\section*{Office hours: what a junction layer passes on, and what it reveals}

\textbf{Student:} The electrostatic potential solves Poisson's equation, so it is continuous. How can a jump condition say that it jumps?

\textbf{Lecturer:} It is continuous for every positive layer width, and the jump belongs to the limit of zero width. Take a one-dimensional steady diode, with $x$ normal to an abrupt junction at $x=0$. Acceptors of density $N_A$ fill $x<0$ and donors of density $N_D$ fill $x>0$, all ionised. Our premises are Boltzmann statistics, one temperature, one intrinsic density $n_i$, one permittivity $\varepsilon$, and neither sheet charge nor recombination concentrated at the interface. Measure length in a device length $L$, potential in $V_T=k_BT/q$ and density in $N_D$. Then
\begin{equation}
\lambda^2\psi''=n-p-C,\qquad \lambda^2=\frac{\varepsilon V_T}{qN_DL^2},
\label{poisson}
\end{equation}
where $C=1$ on the right and $C=-N_A/N_D$ on the left. The quasi-Fermi potentials are defined by
\begin{equation}
n=\nu e^{\psi-\phi_n},\qquad p=\nu e^{\phi_p-\psi},\qquad \nu=n_i/N_D .
\label{boltz}
\end{equation}

\textbf{Student:} And the currents are still drift plus diffusion?

\textbf{Lecturer:} Yes. With scaled mobility $\mu_n$, the electron current is $j_n=\mu_n(n'-n\psi')$. Definition (\ref{boltz}) gives $n'=n(\psi'-\phi_n')$, and the drift term cancels. The same step for holes leaves
\begin{equation}
j_n=-\mu_n n\phi_n',\quad j_p=-\mu_p p\phi_p',\quad j_n'=R,\quad j_p'=-R,
\label{currents}
\end{equation}
where $R$ is the net recombination rate.

\subsection*{What is continuous}

\textbf{Student:} The space charge layer is where everything changes fastest. Why should $\phi_n$ sit still there?

\textbf{Lecturer:} Because its slope is set by the current, and the current doesn't grow as the layer shrinks. Make that a premise: at fixed bias, $R$, $j_n$ and $j_p$ stay bounded as $\lambda\to0$, while $\mu_n n$ and $\mu_p p$ stay above a positive bound. Put $\delta=\sqrt\lambda$ and integrate (\ref{currents}) from $-\delta$ to $\delta$:
\begin{equation}
|j_n(\delta)-j_n(-\delta)|\le 2\delta\max|R|,\qquad
|\phi_n(\delta)-\phi_n(-\delta)|\le 2\delta\,\frac{\max|j_n|}{\min(\mu_n n)} .
\label{bounds}
\end{equation}
Both right-hand sides vanish with $\lambda$. The hole versions follow in the same way. So $\phi_n$, $\phi_p$ and both normal currents are continuous across the layer in the limit.

\textbf{Student:} But the electron density on the p side can be tiny. You divide by it.

\textbf{Lecturer:} I do, and that is why the bias is held fixed while $\lambda$ goes to zero. A small density that doesn't depend on $\lambda$ makes the constant in (\ref{bounds}) large, and the factor $\delta$ still takes the bound to zero. If the density went to zero as fast as $\delta$, the bound would prove nothing.

\textbf{Student:} Now the jump. Why $\sqrt\lambda$ rather than $\lambda$?

\textbf{Lecturer:} Since $\delta/\lambda\to\infty$, the points $\pm\delta$ leave the layer when it is viewed in the stretched coordinate $\xi=x/\lambda$. In that coordinate $\phi_n$ and $\phi_p$ are constants in the limit, and (\ref{poisson}) becomes $\psi_{\xi\xi}=n-p-C$. On the right, let $\psi_R$ be the potential at which the densities $n_R$ and $p_R$ are neutral, $n_R-p_R=C$. For $u=\psi-\psi_R$,
\begin{equation}
u_{\xi\xi}=f(u)=n_R(e^u-1)+p_R(1-e^{-u}).
\label{layer}
\end{equation}

\textbf{Student:} You still owe me a reason for $u$ to end at zero.

\textbf{Lecturer:} The function $f$ increases and has the sign of $u$, so
\begin{equation}
(u^2)_{\xi\xi}=2u_\xi^2+2uf(u)\ge0 .
\end{equation}
A bounded layer solution therefore has a convex, bounded $u^2$ on the half-line, and such a function cannot increase. Suppose $|u|$ tended to a positive value. Then $u$ would keep one sign and $|u_{\xi\xi}|$ would stay above a positive number, so $u$ would be unbounded. Hence $u\to0$, and the outer edge of the layer is neutral. The same argument holds on the left.

\subsection*{The junction law}

\textbf{Lecturer:} Return to densities and potentials with units. Call the splitting $\Delta=\phi_p-\phi_n$, which is positive in forward bias and, by continuity, the same at both edges. Multiply the two densities in (\ref{boltz}) and insert neutrality, $n=p+N_D$, at the n-side edge:
\begin{equation}
p(p+N_D)=n_i^2e^{\Delta/V_T}.
\label{law}
\end{equation}
With $S=n_i^2e^{\Delta/V_T}$, the positive root is
\begin{equation}
p=\frac{2S}{N_D+\sqrt{N_D^2+4S}} .
\label{rootp}
\end{equation}

\textbf{Student:} I learned $p=n_i^2e^{\Delta/V_T}/N_D$.

\textbf{Lecturer:} That is the limit of (\ref{rootp}) for $S\ll N_D^2$. For $S\gg N_D^2$ the root tends to $n_ie^{\Delta/2V_T}$, and the doping drops out. No step in the derivation of (\ref{law}) compared $p$ with $N_D$.

\textbf{Student:} And how large is the jump of $\psi$?

\textbf{Lecturer:} Since $\phi_n$ is the same at both edges, the jump is $V_T\ln(n_R/n_L)$. Set $P=n_ie^{\Delta/2V_T}$ and write $n_R=Pe^a$, $p_R=Pe^{-a}$ on the right, $n_L=Pe^{-b}$, $p_L=Pe^b$ on the left. Neutrality reads $2P\sinh a=N_D$ and $2P\sinh b=N_A$, so
\begin{equation}
\psi_R-\psi_L=V_T\left[\operatorname{arsinh}\frac{N_D}{2P}+\operatorname{arsinh}\frac{N_A}{2P}\right].
\label{jump}
\end{equation}
It is positive at every finite splitting and falls as the splitting grows.

\subsection*{Running the law backwards}

\textbf{Lecturer:} Here is a problem. The readings below are made for this exercise. They have the form a drift-diffusion solver would give for a model GaAs diode at 300 K. The permittivity is scaled down in steps and the edge values are extrapolated to $\lambda=0$. The sequence starts from the compiled static dielectric constant 12.87 of zinc-blende GaAs at 300 K (Rakita 2019).

\begin{center}
\begin{tabular}{ccc}
State & $\Delta$ (V) & $p$ at the n-side edge (cm$^{-3}$)\\
\hline
1 & 1.1 & 1.20 × 10¹⁴\\
2 & 1.3 & 1.24 × 10¹⁷
\end{tabular}
\end{center}

The densities are rounded to three figures, so their half-widths of error are $e_1=$ 5 × 10¹¹ cm$^{-3}$ and $e_2=$ 5 × 10¹⁴ cm$^{-3}$. Each splitting carries an error of at most $\eta=$ 0.1 mV. The temperature is prescribed and has no error. Find $N_D$ and $n_i$.

\textbf{Student:} A solver knows its own doping. Why infer it?

\textbf{Lecturer:} The input file is withheld. You have the readings and the law.

\textbf{Student:} Then I call $K=n_i^2$ and $r=e^{(\Delta_2-\Delta_1)/V_T}$. The law is quadratic in $p$ but linear in $N_D$ and $K$. I multiply the equation for state 1 by $r$ and subtract that for state 2:
\begin{equation}
N_D=\frac{p_2^2-rp_1^2}{rp_1-p_2},\qquad
K=p_1(p_1+N_D)e^{-\Delta_1/V_T}.
\label{inverse}
\end{equation}
What if the first formula returns a negative doping?

\textbf{Lecturer:} For $r>1$ it is positive exactly when $\sqrt r<p_2/p_1<r$. The upper limit is the ratio for low injection in both states, and the lower limit is that for high injection in both. Check it first.

\textbf{Student:} $r=$ 2290, $\sqrt r=$ 47.9, and the readings give $p_2/p_1=$ 1030. It lies between them. Then $N_D=$ 1.02 × 10¹⁷ cm$^{-3}$ and $n_i=$ 2.01 × 10⁶ cm$^{-3}$.

\textbf{Lecturer:} Now put these values into the formula you learned, for state 2.

\textbf{Student:} It gives 2.75 × 10¹⁷ cm$^{-3}$, which is 2.22 times the reading. So state 2 has left low injection, and the full law is needed.

The full law (\ref{rootp}) is compared here with its low-injection and high-injection limits, as $p$ at the n-side edge against $\Delta$, with $T=$ 300 K and the inferred $N_D$ and $n_i$ held fixed. The two limits cross at $p=N_D$, where $\Delta=$ 1.27 V. State 1 lies on the low-injection line, while state 2 lies in the bend, below both limits.

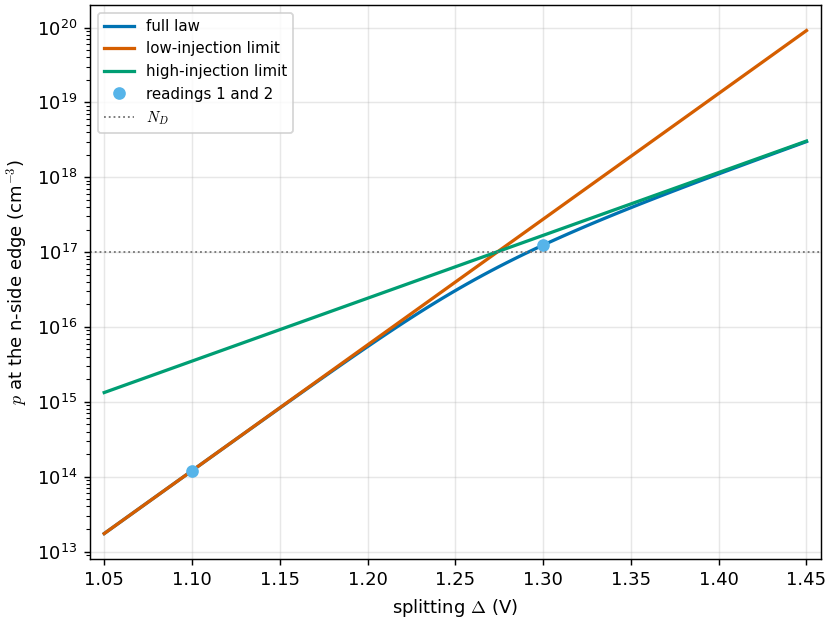

\subsection*{How the errors carry through}

\textbf{Student:} The densities are good to 0.42\% and 0.40\%. Is the doping as good as that?

\textbf{Lecturer:} Derive it. Take the logarithm of (\ref{law}) for state $i$, and let $w_i=N_D/(p_i+N_D)$ and $y_i=\Delta_i/V_T$. Since $d\ln(p_i+N_D)=(1-w_i)\,d\ln p_i+w_i\,d\ln N_D$,
\begin{equation}
(2-w_i)\,d\ln p_i+w_i\,d\ln N_D=d\ln K+dy_i .
\label{diff}
\end{equation}
Subtract the two states to remove $K$:
\begin{equation}
d\ln N_D=\frac{(2-w_2)\,d\ln p_2-(2-w_1)\,d\ln p_1-dy_2+dy_1}{w_1-w_2}.
\label{dN}
\end{equation}
Weight them with $w_2$ and $w_1$ to remove $N_D$ instead:
\begin{equation}
d\ln K=\frac{w_1(2-w_2)\,d\ln p_2-w_2(2-w_1)\,d\ln p_1-w_1dy_2+w_2dy_1}{w_1-w_2}.
\label{dK}
\end{equation}
The relative error of $n_i$ is half of $d\ln K$.

\textbf{Student:} So the denominator is what hurts. I find $w_1=$ 0.999 and $w_2=$ 0.451, hence $1/(w_1-w_2)=$ 1.82. In the worst case the errors of $p_2$, $p_1$ and the splittings add 1.1\%, 0.76\% and 1.4\% to the error of $N_D$, in total 3.3\%.

\textbf{Lecturer:} The splittings give the largest share, because their errors are divided by $V_T$, not by $\Delta$.

\textbf{Student:} That is first order. Data errors aren't infinitesimal.

\textbf{Lecturer:} Then use the signs. For every set of data within the stated errors, numerator and denominator of $N_D$ in (\ref{inverse}) stay positive and $p_1<p_2$, so $w_1>w_2$. The signs in (\ref{dN}) and (\ref{dK}) are then fixed. Both parameters rise with $p_2$ and $\Delta_1$ and fall with $p_1$ and $\Delta_2$, so their extremes lie at two corners of the error box. Evaluate (\ref{inverse}) there.

\textbf{Student:} From corner to corner, $N_D$ runs from 9.84 × 10¹⁶ to 1.05 × 10¹⁷ cm$^{-3}$, and $n_i$ from 1.99 × 10⁶ to 2.04 × 10⁶ cm$^{-3}$. May I treat the two errors as independent?

\textbf{Lecturer:} No. Each single error in the data moves $N_D$ and $n_i$ the same way. Subtract (\ref{dN}) from (\ref{dK}):
\begin{equation}
d\ln\frac{K}{N_D}=\frac{(1-w_2)\left[(2-w_1)\,d\ln p_1-dy_1\right]-(1-w_1)\left[(2-w_2)\,d\ln p_2-dy_2\right]}{w_1-w_2}.
\label{ratio}
\end{equation}
As $w_1\to1$ this becomes $d\ln p_1-dy_1$: state 1 fixes the quotient $n_i^2/N_D$, and state 2 separates the factors. Here the weight of $d\ln p_2$ in (\ref{ratio}) has magnitude 0.0033.

\subsection*{A reading held back}

\textbf{Student:} Any two readings whose ratio lies between $\sqrt r$ and $r$ are fitted exactly by a positive $N_D$ and $K$. Beyond that range check, the fit tests nothing.

\textbf{Lecturer:} Agreed, so predict a third state, at $\Delta_3=$ 1.2 V, before I show you its density.

\textbf{Student:} Equation (\ref{rootp}) gives 5.46 × 10¹⁵ cm$^{-3}$. For its error I use (\ref{diff}) for state 3 and insert (\ref{dN}) and (\ref{dK}):
\begin{equation}
\begin{aligned}
(2-w_3)\,d\ln p_3={}&dy_3+\frac{w_1-w_3}{w_1-w_2}\left[(2-w_2)\,d\ln p_2-dy_2\right]\\
&+\frac{w_3-w_2}{w_1-w_2}\left[(2-w_1)\,d\ln p_1-dy_1\right].
\end{aligned}
\label{dp3}
\end{equation}
With $w_2<w_3<w_1$ both fractions are positive and add to one. The splitting errors then contribute at most $2\eta/[V_T(2-w_3)]$, and the whole first-order bound is 1.2\%.

\textbf{Lecturer:} The held-back reading, also made for the exercise, is 5.47 × 10¹⁵ cm$^{-3}$.

\textbf{Student:} It differs from my prediction by 0.24\%, inside the bound. But if state 3 is available, why not infer the doping from states 1 and 3 and avoid high injection?

\textbf{Lecturer:} Compute the denominator.

\textbf{Student:} $1/(w_1-w_3)=$ 20.1, against 1.82 for states 1 and 2. The splitting errors would be multiplied by the larger number.

\textbf{Lecturer:} And if both states were deep in low injection, both $w$ would tend to one and the denominator to zero. The readings would then fix $n_i^2/N_D$ and leave $N_D$ free.

\textbf{Student:} Now the input file, please.

\textbf{Lecturer:} It holds $N_D=$ 10¹⁷ cm$^{-3}$ and an assumed intrinsic density of 2.0 × 10⁶ cm$^{-3}$. All three densities were computed from (\ref{rootp}) with these values and then rounded. Both parameters lie inside your intervals. The intrinsic density belongs to this model, not to GaAs as a material.

\textbf{Student:} And the layer the solver started from?

\textbf{Lecturer:} With your $N_D$ and an assumed device length of 1000 nm, the unscaled permittivity gives $\lambda L=$ 13.4 nm and $\lambda=$ 0.0134. For an assumed acceptor density of 5 × 10¹⁷ cm$^{-3}$, (\ref{jump}) gives potential jumps of 0.215 V in state 1 and 0.0385 V in state 2. The splitting rises by 0.200 V between the states, while the jump falls by 0.177 V. In low injection on both sides, (\ref{jump}) becomes $V_T\ln(N_AN_D/n_i^2)-\Delta$, and the two changes would be equal. Their difference here is the mark of injection on the jump itself.